## Why does my quadrupole intensity at the Ti K pre-edge depend on the origin?

> I want the strength of a Ti K pre-edge transition in a powder of rutile TiO$_2$. My final state is mostly $d$ with a little $p$ character, so the transition has a small electric dipole moment $\boldsymbol\mu$ beside its quadrupole moment. When I move the origin away from the absorbing Ti atom, the quadrupole intensity changes. What is the complete oscillator strength to second order in the wave vector, and why is it independent of the origin?

---

## Answer

The square of the first-order amplitude is one part of the second-order intensity. The other part is the interference of the dipole amplitude with the second-order amplitude. Together they give, for randomly oriented crystallites,

$$
f_2=f(QQ)+f(mm)+f(\mu O)+f(\mu M),
$$

$$
\begin{aligned}
f(QQ)&=\frac{\alpha^2E^3}{20}\Big[\sum_{ab}|Q_{ab}|^2-\tfrac13|\mathrm{Tr}\,Q|^2\Big], &
f(mm)&=\tfrac23\alpha^2E\,|\mathbf m|^2,\\
f(\mu O)&=-\tfrac23\cdot\tfrac1{15}\,\alpha^2E^3\,\mathrm{Re}\,\mu_b^*O_{aab}, &
f(\mu M)&=\tfrac29\alpha^2E^2\,\mathrm{Im}\,\epsilon_{dab}\,\mu_d^*M_{ab}.
\end{aligned}
$$

If $\boldsymbol\mu\neq0$, the sum is origin independent and no smaller selection of the four terms is.

### Conventions

I use atomic units, with $c=1/\alpha$, and sum over repeated Cartesian indices. The excitation energy is $E=E_n-E_0>0$, and the resonant photon has $\mathbf k=\alpha E\,\hat{\mathbf k}$ and real linear polarization $\mathbf e\perp\mathbf k$. With $\langle X\rangle\equiv\langle n|X|0\rangle$ and an implied sum over electrons inside $X$,

$$
\mu_a=\langle r_a\rangle,\quad Q_{ab}=\langle r_ar_b\rangle,\quad O_{abc}=\langle r_ar_br_c\rangle,
$$
$$
\mathbf L=\langle\mathbf r\times\mathbf p\rangle,\quad \mathbf m=\tfrac12\mathbf L,\quad M_{ab}=\tfrac12\langle r_a\ell_b+\ell_br_a\rangle,\quad \boldsymbol\ell=\mathbf r\times\mathbf p .
$$

The electron's charge is left out of these moments. It would enter each product twice and cancel. The oscillator strength is

$$
f=\frac2E\,\overline{|T|^2},\qquad T=\langle e^{i\mathbf k\cdot\mathbf r}\,\mathbf e\cdot\mathbf p\rangle ,
$$

where the bar is the average over orientations. Both states are singlets of a spin-free Hamiltonian, so the coupling of the spin to the magnetic field has no matrix element between them.

### Derivation 1: expand the amplitude, then average

**Expansion.** Write $T=T_0+T_1+T_2+\dots$ by powers of $k$. Then

$$
f_2=\frac2E\,\overline{|T_1|^2+2\,\mathrm{Re}\,T_0^*T_2}.
$$

The first-order intensity $2\,\mathrm{Re}\,T_0^*T_1$ contains $\overline{\hat k_ae_be_c}$. An isotropic tensor of rank three is proportional to $\epsilon_{abc}$, while this one is symmetric in $b,c$, so it vanishes.

**Amplitudes.** For $H=\sum p^2/2+V$ with a multiplicative $V$, $i[H,r_a]=p_a$, hence

$$T_0=iE\,\mathbf e\cdot\boldsymbol\mu.$$

In $T_1=i\langle(\mathbf k\cdot\mathbf r)(\mathbf e\cdot\mathbf p)\rangle$, split the product into its symmetric and antisymmetric parts. The symmetric part is half of $i[H,(\mathbf k\cdot\mathbf r)(\mathbf e\cdot\mathbf r)]$, and the antisymmetric part is $\tfrac12(\mathbf k\times\mathbf e)\cdot\boldsymbol\ell$. Thus

$$
T_1=-\frac E2k_ae_bQ_{ab}+\frac i2(\mathbf k\times\mathbf e)\cdot\mathbf L .
$$

For $T_2=-\tfrac12\langle(\mathbf k\cdot\mathbf r)^2(\mathbf e\cdot\mathbf p)\rangle$, start from

$$
i[H,(\mathbf k\cdot\mathbf r)^2(\mathbf e\cdot\mathbf r)]
=(\mathbf k\cdot\mathbf r)^2(\mathbf e\cdot\mathbf p)+\{\mathbf k\cdot\mathbf r,\mathbf k\cdot\mathbf p\}(\mathbf e\cdot\mathbf r),
$$

where braces denote an anticommutator. Also

$$
\{\mathbf k\cdot\mathbf r,(\mathbf k\times\mathbf e)\cdot\boldsymbol\ell\}
=2(\mathbf k\cdot\mathbf r)^2(\mathbf e\cdot\mathbf p)-\{\mathbf k\cdot\mathbf r,\mathbf k\cdot\mathbf p\}(\mathbf e\cdot\mathbf r).
$$

Adding the two lines gives three times the wanted operator. Therefore

$$
T_2=-\frac{iE}{6}k_ak_be_cO_{abc}-\frac13k_a(\mathbf k\times\mathbf e)_bM_{ab}.
$$

**Averages.** By isotropy and the symmetry in $a,b$ and in $c,d$,

$$
\overline{\hat k_a\hat k_be_ce_d}=\lambda\,\delta_{ab}\delta_{cd}+\nu\,(\delta_{ac}\delta_{bd}+\delta_{ad}\delta_{bc}).
$$

Setting $a=b$ and summing gives $3\lambda+2\nu=\tfrac13$. Setting $a=c$ and summing gives $\lambda+4\nu=0$, because $\hat{\mathbf k}\cdot\mathbf e=0$. So $\lambda=\tfrac2{15}$ and $\nu=-\tfrac1{30}$.

For the quadrupole square this yields

$$
\overline{|\hat k_ae_bQ_{ab}|^2}=\tfrac1{30}\Big[3\sum_{ab}|Q_{ab}|^2-|\mathrm{Tr}\,Q|^2\Big].
$$

The unit vector $\hat{\mathbf k}\times\mathbf e$ is isotropic, so $\overline{|(\hat{\mathbf k}\times\mathbf e)\cdot\mathbf L|^2}=\tfrac13|\mathbf L|^2$. The cross term between $Q$ and $\mathbf L$ contains

$$
\overline{\hat k_ae_b(\hat{\mathbf k}\times\mathbf e)_c}=\tfrac16\epsilon_{cab},
$$

which vanishes against the symmetric $Q_{ab}$. This removal needs the average: in a fixed crystal orientation the $Q$–$\mathbf m$ cross term belongs in the sum.

With $(2/E)k^2=2\alpha^2E$, the two squares become

$$
2\alpha^2E\cdot\frac{E^2}{4}\cdot\frac1{10}\Big[\sum_{ab}|Q_{ab}|^2-\tfrac13|\mathrm{Tr}\,Q|^2\Big]=f(QQ),
\qquad
2\alpha^2E\cdot\frac14\cdot\frac{|\mathbf L|^2}{3}=f(mm).
$$

For the interference terms,

$$
\overline{e_d\hat k_a\hat k_be_c}\,\mu_d^*O_{abc}=\tfrac1{15}\mu_d^*O_{aad},
\qquad
\overline{e_d\hat k_a(\hat{\mathbf k}\times\mathbf e)_b}=-\tfrac16\epsilon_{dab}.
$$

Inserting them in $(4/E)\,\mathrm{Re}\,T_0^*T_2$ gives

$$
-\tfrac23\alpha^2E^3\cdot\tfrac1{15}\,\mathrm{Re}\,\mu_b^*O_{aab}=f(\mu O),
$$
$$
\tfrac43\alpha^2E^2\,\mathrm{Re}\Big[-\tfrac i6\epsilon_{dab}\mu_d^*M_{ab}\Big]=f(\mu M).
$$

**Origin.** Replacing $\mathbf r$ by $\mathbf r-\mathbf a$ multiplies $T$ by $e^{-i\mathbf k\cdot\mathbf a}$. Its squared modulus is unchanged at every $k$, so each coefficient of its power series is unchanged. In particular $f_2$ is.

### Derivation 2: average first, with a kernel that knows no origin

**Kernel.** Introduce the transition density and current,

$$
\rho(\mathbf r)=\Big\langle\sum_i\delta(\mathbf r-\mathbf r_i)\Big\rangle,\qquad
\mathbf j(\mathbf r)=\tfrac12\Big\langle\sum_i\{\mathbf p_i,\delta(\mathbf r-\mathbf r_i)\}\Big\rangle .
$$

Since $\mathbf e\perp\mathbf k$, $T=\int e^{i\mathbf k\cdot\mathbf r}\,\mathbf e\cdot\mathbf j\,d^3r$. At fixed $\hat{\mathbf k}$ the polarization average is $\overline{e_ie_j}=\tfrac12(\delta_{ij}-\hat k_i\hat k_j)$. Hence, with $\mathbf R=\mathbf r'-\mathbf r$,

$$
\overline{|T|^2}=\iint j_i^*(\mathbf r)\,G_{ij}(\mathbf R)\,j_j(\mathbf r')\,d^3r\,d^3r',\qquad
G_{ij}=\tfrac12\,\overline{(\delta_{ij}-\hat k_i\hat k_j)e^{i\mathbf k\cdot\mathbf R}} .
$$

A displacement of the origin leaves $\mathbf R$ alone, so origin independence is visible before any expansion.

**Second order.** Use $\overline{\hat k_a\hat k_b}=\delta_{ab}/3$ and $\overline{\hat k_a\hat k_b\hat k_i\hat k_j}=(\delta_{ab}\delta_{ij}+\delta_{ai}\delta_{bj}+\delta_{aj}\delta_{bi})/15$. The $k^2$ part of the kernel is

$$
G^{(2)}_{ij}=-\frac{k^2}{4}\Big[\frac{R^2\delta_{ij}}3-\frac{R^2\delta_{ij}+2R_iR_j}{15}\Big]
=-\frac{k^2}{30}\big(2R^2\delta_{ij}-R_iR_j\big).
$$

Multiplying by $2/E$ gives a compact form of the whole answer:

$$
\boxed{\,f_2=-\frac{\alpha^2E}{15}\iint j_i^*(\mathbf r)\big[2R^2\delta_{ij}-R_iR_j\big]j_j(\mathbf r')\,d^3r\,d^3r'\,}
$$

**Back to moments.** Define $J_i=\int j_i$, $J_{ai}=\int r_aj_i$ and $J_{abi}=\int r_ar_bj_i$. Writing out $\mathbf R=\mathbf r'-\mathbf r$ turns the double integral into

$$
S=2\,\mathrm{Re}\,J_i^*(2J_{aai}-J_{ijj})-4J_{ai}^*J_{ai}+J_{ji}^*J_{ij}+|J_{aa}|^2 .
$$

The continuity equation $iE\rho=-\nabla\cdot\mathbf j$, multiplied by products of coordinates and integrated by parts, gives

$$
J_i=iE\mu_i,\qquad J_{ai}+J_{ia}=iEQ_{ai},\qquad J_{abi}+J_{bia}+J_{iab}=iEO_{abi}.
$$

The antisymmetric parts are fixed by $\mathbf r\times\mathbf j$, so that

$$
J_{ai}=\tfrac{iE}2Q_{ai}+\tfrac12\epsilon_{aic}L_c,\qquad
J_{abi}=\tfrac{iE}3O_{abi}+\tfrac13(\epsilon_{bic}M_{ac}+\epsilon_{aic}M_{bc}).
$$

The products of first moments are

$$
J_{ai}^*J_{ai}=\tfrac{E^2}4\sum|Q_{ab}|^2+\tfrac12|\mathbf L|^2,\quad
J_{ji}^*J_{ij}=\tfrac{E^2}4\sum|Q_{ab}|^2-\tfrac12|\mathbf L|^2,\quad
|J_{aa}|^2=\tfrac{E^2}4|\mathrm{Tr}\,Q|^2 .
$$

Their contribution to $S$ is $-\tfrac34E^2\sum|Q_{ab}|^2+\tfrac14E^2|\mathrm{Tr}\,Q|^2-\tfrac52|\mathbf L|^2$. Multiplied by $-\alpha^2E/15$, this is $f(QQ)+f(mm)$.

For the rest,

$$
2(2J_{aai}-J_{ijj})=\tfrac{2iE}3O_{aai}-\tfrac{10}3\epsilon_{iac}M_{ac}.
$$

Multiplying by $J_i^*=-iE\mu_i^*$, taking the real part and applying $-\alpha^2E/15$ gives

$$
-\tfrac23\cdot\tfrac1{15}\,\alpha^2E^3\,\mathrm{Re}\,\mu_i^*O_{aai}+\tfrac29\alpha^2E^2\,\mathrm{Im}\,\epsilon_{iac}\mu_i^*M_{ac}=f(\mu O)+f(\mu M).
$$

### What each route assumes

**Both routes** use a nonrelativistic Hamiltonian, singlet states, $k=\alpha E$, an isotropic average, and transition densities and currents that decay fast enough for the moments and the integrations by parts.

**Derivation 1** uses eigenstates of a Hamiltonian with multiplicative potentials as soon as it replaces momenta by commutators. Its phase argument for origin independence needs orientation averaging nowhere, so it also holds for a single crystal.

**Derivation 2** uses the isotropic average from the start. Its boxed formula is origin independent for any decaying $\mathbf j$, including one from approximate states. Eigenstates and the continuity equation enter when $\mathbf j$ is traded for $\boldsymbol\mu$, $Q$ and $O$.

A nonlocal potential adds $i[V,r_a]$ to the velocity commutator. The step $J_i=iE\mu_i$ then no longer follows, and neither proof covers the mixed length-form expression.

### Why no selection of terms is enough

Move the origin by $\mathbf a$, chosen perpendicular to the real and imaginary parts of $\boldsymbol\mu$. Then

$$
Q_{ab}\to Q_{ab}-a_a\mu_b-\mu_aa_b,\qquad \mathbf L\to\mathbf L-iE\,\mathbf a\times\boldsymbol\mu .
$$

The parts quadratic in $\mathbf a$ of $O_{aab}$ and $M_{ab}$ are $a^2\mu_b$ and $iE\,a_a(\mathbf a\times\boldsymbol\mu)_b$. In units of $\tfrac1{30}\alpha^2E^3a^2|\boldsymbol\mu|^2$, the four intensities therefore change at second order in $a$ by

$$
3,\qquad 5,\qquad -\tfrac43,\qquad -\tfrac{20}3
$$

in the order $QQ$, $mm$, $\mu O$, $\mu M$. All four add to zero. None of them is zero, so no three add to zero, and no two are opposite. Every incomplete selection thus depends on the origin.

If $\boldsymbol\mu=0$, the two interference terms vanish, $Q$ and $\mathbf L$ do not shift, and $f(QQ)$ and $f(mm)$ are separately origin independent.

### Numbers for a pre-edge model

Take one electron in the Coulomb field of an assumed nuclear charge $Z=$ 20. It goes from the spherical ground state $|0\rangle$ to $\sqrt{1-w}\,|3d_{z^2}\rangle+\sqrt w\,|3p_z\rangle$ with an assumed $p$ weight $w=$ 0.01. The two final components are degenerate in this model, so the mixture is an eigenstate, with $E=\tfrac49Z^2$, or 4840 eV. These are the model's intensities, not those of rutile.

With the origin at the nucleus, the integrals in atomic units are

- $\mu_z=$ 0.00149,
- $Q_{zz}=-2Q_{xx}=-2Q_{yy}=$ 0.00129,
- $O_{aaz}=$ 2.10 × 10⁻⁵.

Because $\boldsymbol\ell|0\rangle=0$, $\mathbf m=0$ and $\epsilon_{dab}\mu_dM_{ab}=-i\mu_z^2$.

Now displace the origin perpendicular to $\boldsymbol\mu$ by the rutile lattice constant $a=$ 4.59308 Å (compiled value, Burdett 1987). The linear changes vanish here because $Q_{xz}=0$ and $\mathbf L=0$ at the nucleus. In units of the dipole strength $f_0=\tfrac23E\mu_z^2=$ 2.64 × 10⁻⁴:

| Term | Origin at nucleus | Origin displaced by $a$ |
|---|---:|---:|
| $f(QQ)$ | 0.1406 | 19.1594 |
| $f(mm)$ | 0 | 31.6980 |
| $f(\mu O)$ | -0.0016 | -8.4544 |
| $f(\mu M)$ | -0.0032 | -42.2671 |
| **Sum $f_2$** | **0.1359** | **0.1359** |

The sums are formed before rounding. After the displacement, $f(QQ)$ alone is more than a hundred times $f_2$, while the sum of all four terms has not moved. Your changing quadrupole intensity is one entry of the right-hand column; the quantity to report at second order is the bottom row.

The oscillator strength in units of $f_0$, term by term and summed, is plotted against the displacement of the origin perpendicular to $\boldsymbol\mu$, for $Z=$ 20 and $w=$ 0.01. Even for displacements much shorter than the lattice constant, $f(QQ)$ and $f(mm)$ rise while $f(\mu O)$ and $f(\mu M)$ fall, and their sum $f_2$ stays constant.

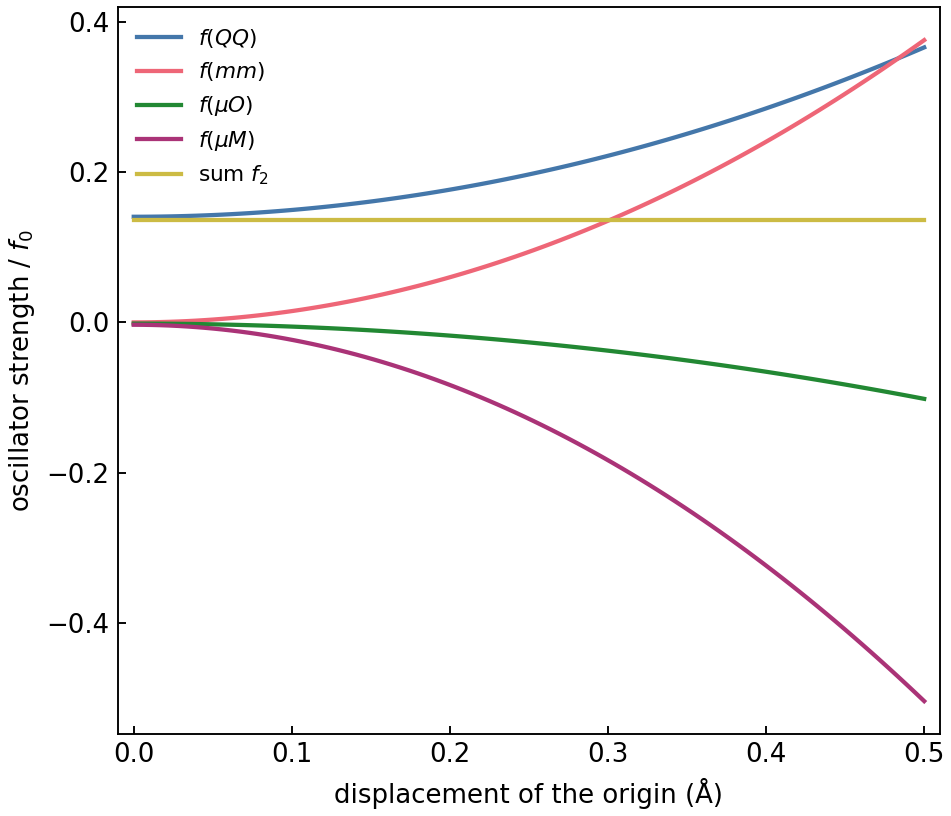

